# Capacitance from a vanishing loop area

A stray capacitance $C$ is usually measured on a bridge, with a small alternating signal. The hysteresis loop of a memristor in parallel with it holds the same quantity.

Take a model oxide film whose resistance, $M=24\ \mathrm{k\Omega}$ at the start, falls as charge passes. It is driven by a sinusoidal current of fixed amplitude $I_0=20\ \mathrm{\mu A}$ and frequency $f$. Over the half-cycle of positive current, the signed area $\int v\,di$ has a positive memristive part and a negative capacitive part. The figure shows their calculated magnitudes for an ideal memristor with two ion mobilities $\mu$.

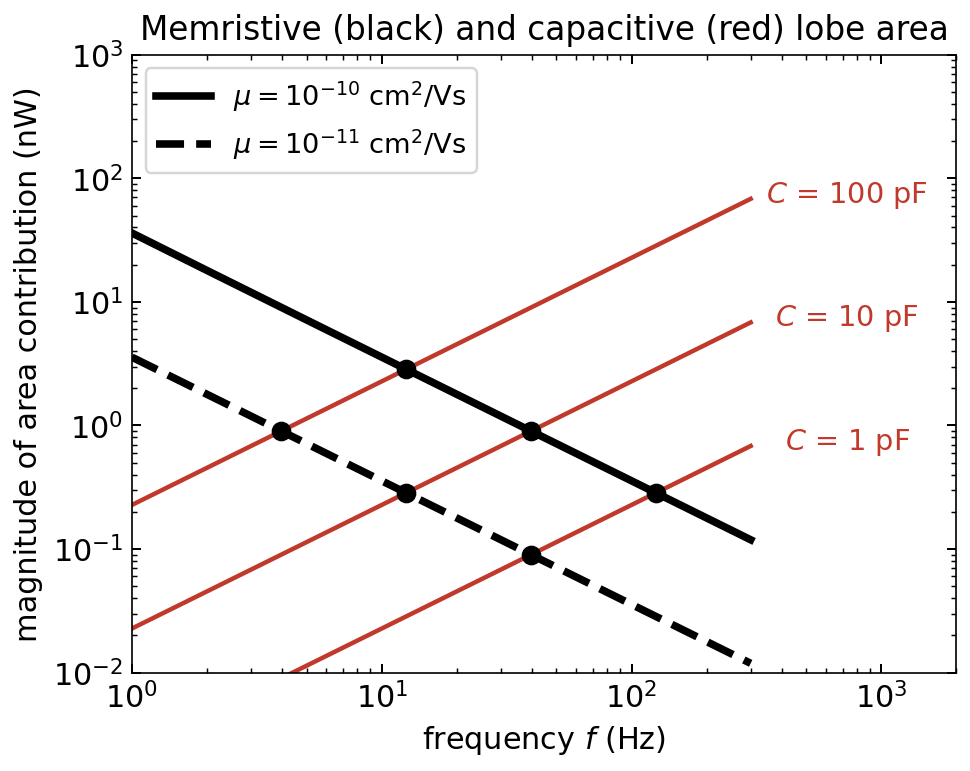

At each black dot the two parts cancel. In the negative half-cycle the memristive part changes sign and the capacitive part does not, so there they add. One therefore tunes $f$ until the first area vanishes, at $f_*$, and takes half the magnitude of the second. This is the height $A_*$ of the dot.

Two dots stand on the same vertical line near 12.5 Hz. They share the ratio $\mu/C$, which is all that the null frequency can fix; their heights separate them. For small $2\pi fMC$ the red lines obey $|A_C|=\pi^2I_0^2M^2fC$, hence

$$C=\frac{A_*}{\pi^2I_0^2M^2f_*}.$$

The lower dot, at about 0.28 nW, gives

$$C=\frac{0.28\times10^{-9}}{\pi^2(0.48)^2(12.5)}\ \mathrm F\approx 10\ \mathrm{pF},$$

in agreement with the red line that passes through it. The height of the upper dot gives the capacitance of the other device in the same way.

No mobility, film thickness or drift law enters this result, so it can be set against the bridge value as an independent test. The bridge should work at $f_*$ too, and $M$, which enters squared, should be read from the same loop, as the voltage at peak current divided by $I_0$. A disagreement then suggests that the area common to both half-cycles is not purely that of a linear capacitance across an ohmic film. A temperature that lags behind the heating power can contribute to it, and so can a slow relaxation of the stored state; this comparison alone does not tell them apart.